# When band offsets fail to add up: pair-dependent screening at oxide interfaces

## 1. Levels and signs

Take three materials $a$, $b$ and $c$. In a gate stack they can play the roles of Si, SiO₂ and HfO₂. All energies below are electron energies, counted positive upward, and $e>0$ is the elementary charge.

Each material $i$ has a local vacuum level $L_i$. Two bulk quantities are measured downward from it: the electron affinity $\chi_i$, which locates the conduction band edge $E_i$, and the depth $\Phi_i$, which locates the charge neutrality level $N_i$:

$$E_i=L_i-\chi_i,\qquad N_i=L_i-\Phi_i .$$

The conduction band offset of the interface $i|j$ is read from $i$ to $j$:

$$\Delta_{ij}=E_j-E_i .$$

It is positive when the edge steps up on entering $j$. Reading the same interface backward gives $\Delta_{ji}=-\Delta_{ij}$.

Offsets are called transitive if $\Delta_{ab}+\Delta_{bc}=\Delta_{ac}$. Since $\Delta_{ac}=-\Delta_{ca}$, this is the same as demanding that the cyclic sum

$$\Theta=\Delta_{ab}+\Delta_{bc}+\Delta_{ca}$$

be zero. We call $\Theta$ the closure defect.

If two materials had a common vacuum level, their neutrality levels would differ by $N_j-N_i=\Phi_i-\Phi_j$. In contact, charge moves across the interface and reduces this mismatch. The neutrality-level model describes the reduction by a factor $S_{ij}=S_{ji}$ belonging to the pair:

$$\delta_{ij}\equiv(N_j-N_i)_{i|j}=S_{ij}(\Phi_i-\Phi_j). \tag{1}$$

The value $S_{ij}=1$ means no screening of the mismatch, and $S_{ij}=0$ means complete alignment of the neutrality levels.

**Pause and predict.** Offsets are transitive at $S=1$ for all pairs, and also at $S=0$ for all pairs. Does that make them transitive for any mixture of values between 0 and 1?

The answer is no. The result to be derived is

$$\boxed{\Theta=S_{ab}(\Phi_a-\Phi_b)+S_{bc}(\Phi_b-\Phi_c)+S_{ca}(\Phi_c-\Phi_a)} \tag{2}$$

With a common $S$, the bracketed differences add to zero and so does $\Theta$. With three different factors, each difference has its own weight and the cancellation is in general lost.

## 2. First derivation: bookkeeping of levels

This route considers three separate interfaces, $a|b$, $b|c$ and $c|a$, and compares their offsets.

**Step 1. Find what a material carries with it.** Subtracting the two definitions in Section 1 gives the height of the band edge above the neutrality level:

$$E_i-N_i=\Phi_i-\chi_i .$$

The vacuum level has dropped out. This height is therefore the same at every interface that material $i$ forms.

**Pause and predict.** Which part of the offset $\Delta_{ij}$ can then depend on the pair, and not on each material alone?

**Step 2. Split the offset.** Go from the edge of $i$ down to its neutrality level, across to the neutrality level of $j$, and up to the edge of $j$:

$$\Delta_{ij}=(E_j-N_j)+(N_j-N_i)_{i|j}-(E_i-N_i).$$

Only the middle term belongs to the pair. Inserting Step 1 and equation (1) gives

$$\Delta_{ij}=(\Phi_j-\chi_j)-(\Phi_i-\chi_i)+S_{ij}(\Phi_i-\Phi_j). \tag{3}$$

Two limits check the signs. For $S_{ij}=1$ the depths cancel and $\Delta_{ij}=\chi_i-\chi_j$, the offset for a common vacuum level. For $S_{ij}=0$ the offset is the difference of the two heights, as aligned neutrality levels require.

**Step 3. Add around the loop.** Write $h_i=\Phi_i-\chi_i$. The material terms contribute

$$(h_b-h_a)+(h_c-h_b)+(h_a-h_c)=0 .$$

Each height enters once with a plus sign and once with a minus sign.

**Pause and predict.** Why does the same cancellation not remove the terms $(N_j-N_i)_{i|j}$?

The subscript holds the answer. The difference $(N_b-N_a)_{a|b}$ is taken at one interface and $(N_c-N_b)_{b|c}$ at another. Equation (1) fixes each of them separately, so there is no single set of three numbers $N_a,N_b,N_c$ that has to reproduce all three differences. The pair terms survive, and their sum is equation (2). $\blacksquare$

**Valence band edges.** Let $G_i$ be the band gap. The valence offset is $\Delta^{v}_{ij}=\Delta_{ij}-(G_j-G_i)$. The gap differences cancel around the loop, so the valence offsets have the same closure defect $\Theta$.

## 3. Second derivation: dipoles in a flat stack

This route uses neither equation (1) nor equation (3). It begins with transferred charge and follows the vacuum level through one stack $a|b|c|a'$, in which $a'$ is a second layer of material $a$. All layers are flat: there is no electric field outside the thin interface regions.

**Step 1. Transfer charge.** At the interface $i|j$, with $i$ on the left, let $n_{ij}$ be the number of electrons per area moved from $j$ to $i$. Take a linear response to the final mismatch of the neutrality levels:

$$n_{ij}=D_{ij}\,(N_j-N_i),\qquad D_{ij}>0 .$$

The constant $D_{ij}$ counts states per area and energy. If $N_j$ lies above $N_i$, electrons leave $j$.

**Pause and predict.** After this transfer, does the vacuum level of $j$ move up or down relative to that of $i$?

**Step 2. Find the potential step.** The left side now has the sheet charge $-en_{ij}$ and the right side has $+en_{ij}$. Let the sheets be a distance $d_{ij}$ apart in a region of relative permittivity $\kappa_{ij}$. By Gauss's law the field between them has the component $-en_{ij}/(\varepsilon_0\kappa_{ij})$ along the direction from $i$ to $j$, and the field outside is zero. The electrostatic potential therefore rises from $i$ to $j$ by $en_{ij}d_{ij}/(\varepsilon_0\kappa_{ij})$. An electron has charge $-e$, so its energy falls:

$$L_j-L_i=-\frac{e^2d_{ij}}{\varepsilon_0\kappa_{ij}}\,n_{ij}. \tag{4}$$

For positive $n_{ij}$ the vacuum level of $j$ moves down. The dipole opposes the mismatch that created it.

**Step 3. Make charge and step consistent.** The mismatch includes the vacuum step: $N_j-N_i=\Phi_i-\Phi_j+(L_j-L_i)$. With the dimensionless number

$$g_{ij}=\frac{e^2D_{ij}d_{ij}}{\varepsilon_0\kappa_{ij}},$$

the response law becomes $n_{ij}=D_{ij}(\Phi_i-\Phi_j)-g_{ij}n_{ij}$. Hence

$$n_{ij}=\frac{D_{ij}(\Phi_i-\Phi_j)}{1+g_{ij}},\qquad
L_j-L_i=-\frac{g_{ij}}{1+g_{ij}}(\Phi_i-\Phi_j). \tag{5}$$

**Step 4. Walk through the stack.** The layers are flat, so the vacuum level changes at the three interfaces alone. Add the steps, with the sum running over the ordered pairs $ab$, $bc$, $ca$:

$$L_{a'}-L_a=-\sum_{ij}\frac{g_{ij}}{1+g_{ij}}(\Phi_i-\Phi_j).$$

**Pause and predict.** Rewrite the fraction as $1-1/(1+g_{ij})$. Which part of the sum disappears?

The part with the factor 1 disappears, because the differences $\Phi_i-\Phi_j$ add to zero around the loop. What remains is

$$L_{a'}-L_a=\sum_{ij}\frac{\Phi_i-\Phi_j}{1+g_{ij}}.$$

**Step 5. Return to the band edge.** Layers $a$ and $a'$ are the same material and have the same $\chi_a$. Their band edges are therefore shifted by the same amount as their vacuum levels, and

$$E_{a'}-E_a=\Delta_{ab}+\Delta_{bc}+\Delta_{ca}=\Theta .$$

The remaining mismatch at an interface is $n_{ij}/D_{ij}=(\Phi_i-\Phi_j)/(1+g_{ij})$. By the definition of the screening factor as remaining mismatch over initial mismatch,

$$S_{ij}=\frac{1}{1+g_{ij}},$$

and equation (2) follows again. $\blacksquare$

**Pause and predict.** Does a nonzero $\Theta$ mean that the electrostatic potential has two values at one point?

It does not. Layers $a$ and $a'$ are at different places, and $\Theta$ is the energy difference between those places. If the stack is instead bent into a closed ring, so that $a'$ and $a$ become one layer, the energy changes along the ring must add to zero. The interfaces contribute $\Theta$, so the interiors of the layers must contribute $-\Theta$. A ring with $\Theta\neq0$ and these interface steps cannot be flat throughout.

## 4. What each route assumes

| | Level bookkeeping | Dipoles in a stack |
|---|---|---|
| Object | three separate interfaces | one flat stack $a\vert b\vert c\vert a'$ |
| Bulk input | $\Phi_i$ and $\chi_i$ independent of the partner | the same |
| Interface input | equation (1) with given $S_{ij}$ | linear charge response, two sheets, Gauss's law |
| Screening factor | any number | $1/(1+g_{ij})$, hence between 0 and 1 |
| Further premise | none on the charge distribution | neutral interfaces that do not alter one another, and no other charge |

The first route takes the screening factor as given. The second calculates it and shows what makes it pair-dependent: the product $D_{ij}d_{ij}/\kappa_{ij}$. Equal products for all three pairs give a common $S$, even if the separate factors differ.

## 5. When does the loop close?

**Pause and predict.** Is a common $S$ necessary for $\Theta=0$, or merely sufficient?

Eliminate one difference by $\Phi_c-\Phi_a=-(\Phi_a-\Phi_b)-(\Phi_b-\Phi_c)$:

$$\Theta=(S_{ab}-S_{ca})(\Phi_a-\Phi_b)+(S_{bc}-S_{ca})(\Phi_b-\Phi_c).$$

The two remaining differences can be chosen independently. For fixed screening factors, $\Theta$ therefore vanishes for every choice of depths exactly when $S_{ab}=S_{bc}=S_{ca}$. For one particular set of depths, unequal factors can still cancel.

To see how, let $\Phi_b>\Phi_c$ with $\Phi_a$ between them, and define the weight

$$w=\frac{\Phi_b-\Phi_a}{\Phi_b-\Phi_c},\qquad 0\le w\le1 .$$

Equation (2) then becomes

$$\Theta=(\Phi_b-\Phi_c)\left[S_{bc}-wS_{ab}-(1-w)S_{ca}\right]. \tag{6}$$

The loop closes if the factor of the pair with the extreme depths equals the weighted mean of the other two. A weighted mean lies between its members, so equation (6) also gives the bound

$$|\Theta|\le(S_{\max}-S_{\min})(\Phi_{\max}-\Phi_{\min}).$$

Relabelling the materials changes at most the sign of $\Theta$, so the bound holds for any order of the depths.

**A picture in words.** Three symmetric pair factors can be written as averages $S_{ij}=(s_i+s_j)/2$ of three auxiliary numbers. Solving for them gives

$$s_a=S_{ab}+S_{ca}-S_{bc},$$

and the other two follow by cyclic exchange. Inserting the averages in equation (2), the terms $s_i\Phi_i$ cancel and

$$\Theta=\tfrac12\left[(\Phi_as_b-\Phi_bs_a)+(\Phi_bs_c-\Phi_cs_b)+(\Phi_cs_a-\Phi_as_c)\right].$$

This is the signed area of the triangle with corners $(\Phi_i,s_i)$, positive if $a\to b\to c$ runs counterclockwise with $\Phi$ to the right and $s$ upward.

**Pause and predict.** What does a closed loop look like in this plane?

The triangle has zero area: its three corners lie on one line. A common $S$ is the case of a horizontal line.

## 6. A model stack in the roles of Si, SiO₂ and HfO₂

Let layer $a$ have the band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). All other parameters in the next two tables are assumed, so the offsets and the closure defect belong to this model.

| Layer | Role | $\Phi_i$ (eV), assumed | $\chi_i$ (eV), assumed | $G_i$ (eV) |
|---|---|---|---|---|
| $a$ | Si | 4.9 | 4.0 | 1.12 |
| $b$ | SiO₂ | 5.2 | 1.0 | 9, assumed |
| $c$ | HfO₂ | 4.4 | 2.5 | 6, assumed |

The sheet separation is an assumed 0.3 nm at all three interfaces. The response and permittivity depend on the pair:

| Pair | $D_{ij}$ (eV⁻¹ cm⁻²), assumed | $\kappa_{ij}$, assumed | $g_{ij}$ | $S_{ij}$ |
|---|---|---|---|---|
| $ab$ | 4 × 10¹³ | 4 | 0.543 | 0.648 |
| $bc$ | 2 × 10¹³ | 3 | 0.362 | 0.734 |
| $ca$ | 1.5 × 10¹⁴ | 5 | 1.63 | 0.380 |

**Pause and predict.** The depths are ordered $\Phi_b>\Phi_a>\Phi_c$. Use equation (6) to find the sign of $\Theta$ before adding any offsets.

The factor $S_{bc}$ exceeds both other factors, hence also their weighted mean. The defect is positive. The offsets from equation (3) and the vacuum steps from equation (5) give its size:

| Pair | $\Delta_{ij}$ (eV) | $\Delta^{v}_{ij}$ (eV) | $L_j-L_i$ (eV) |
|---|---|---|---|
| $ab$ | 3.106 | -4.774 | 0.106 |
| $bc$ | -1.713 | 1.287 | -0.213 |
| $ca$ | -1.190 | 3.690 | 0.310 |
| Sum | 0.203 | 0.203 | 0.203 |

The sums are formed before rounding. The three columns have different entries and the same total, as both derivations require.

The closure defect falls toward zero at both ends of the plot and has a maximum in between. Plotted is $\Theta$ when all three $D_{ij}$ of the model stack are multiplied by a common factor $\lambda$, with the depths $\Phi_i$, the sheet separation and the permittivities $\kappa_{ij}$ held fixed. On the left all $S_{ij}$ approach 1 and on the right all approach 0, while the model stack at $\lambda=1$ lies close to the maximum.

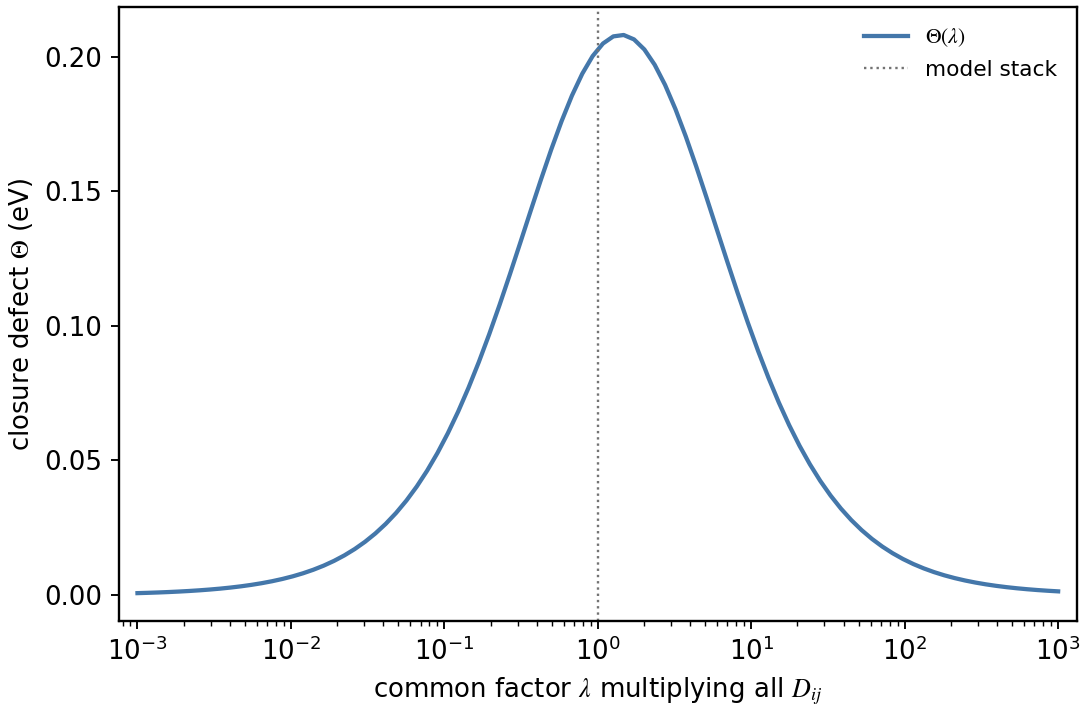

**Using transitivity as a prediction.** Suppose the offsets $\Delta_{ab}$ and $\Delta_{bc}$ are known and their sum is used to predict $\Delta_{ac}$. The prediction is 1.393 eV. The direct interface $a|c$ of the model has 1.190 eV. The prediction is too high by $\Theta=$ 0.203 eV.

**Using the flat stack.** Give $a$ and $a'$ the same doping and temperature, and let the oxides carry no current. In flat bands the Fermi level has the same distance from the band edge in both end layers. Their Fermi levels then differ by $\Theta$.

**Pause and predict.** Which voltage on $a'$, measured relative to $a$, holds the stack flat?

A voltage $U$ on $a'$ shifts its Fermi level by $-eU$. Setting $-eU=\Theta$ gives $U=-\Theta/e=$ -0.203 V. Both end layers are the same material with the same doping, so this voltage comes entirely from the unequal screening.

## 7. Check your understanding

**Problem 1.** Keep all depths and the factors $S_{ab}$ and $S_{ca}$ of the model stack. Which value of $S_{bc}$ closes the loop?

*Solution.* Equation (6) requires $S_{bc}=wS_{ab}+(1-w)S_{ca}$. With $w=$ 0.375 this gives $S_{bc}=$ 0.481. The three factors are still unequal, and the offsets are nevertheless transitive for these depths.

**Problem 2.** What is the upper bound on $|\Theta|$ for the screening factors and depths of the model stack?

*Solution.* The largest and smallest factors are $S_{bc}$ and $S_{ca}$, and the extreme depths are $\Phi_b$ and $\Phi_c$. The bound is $(S_{bc}-S_{ca})(\Phi_b-\Phi_c)=$ 0.283 eV, which the calculated defect respects.

**Problem 3.** Go around the loop in the opposite order, $a\to c\to b\to a$. What happens to $\Theta$?

*Solution.* Each interface is read backward. Its factor $S_{ij}$ stays the same and its difference $\Phi_i-\Phi_j$ changes sign, so the sum becomes $-\Theta$. In the triangle picture, the corners are visited in the opposite sense and the signed area is reversed.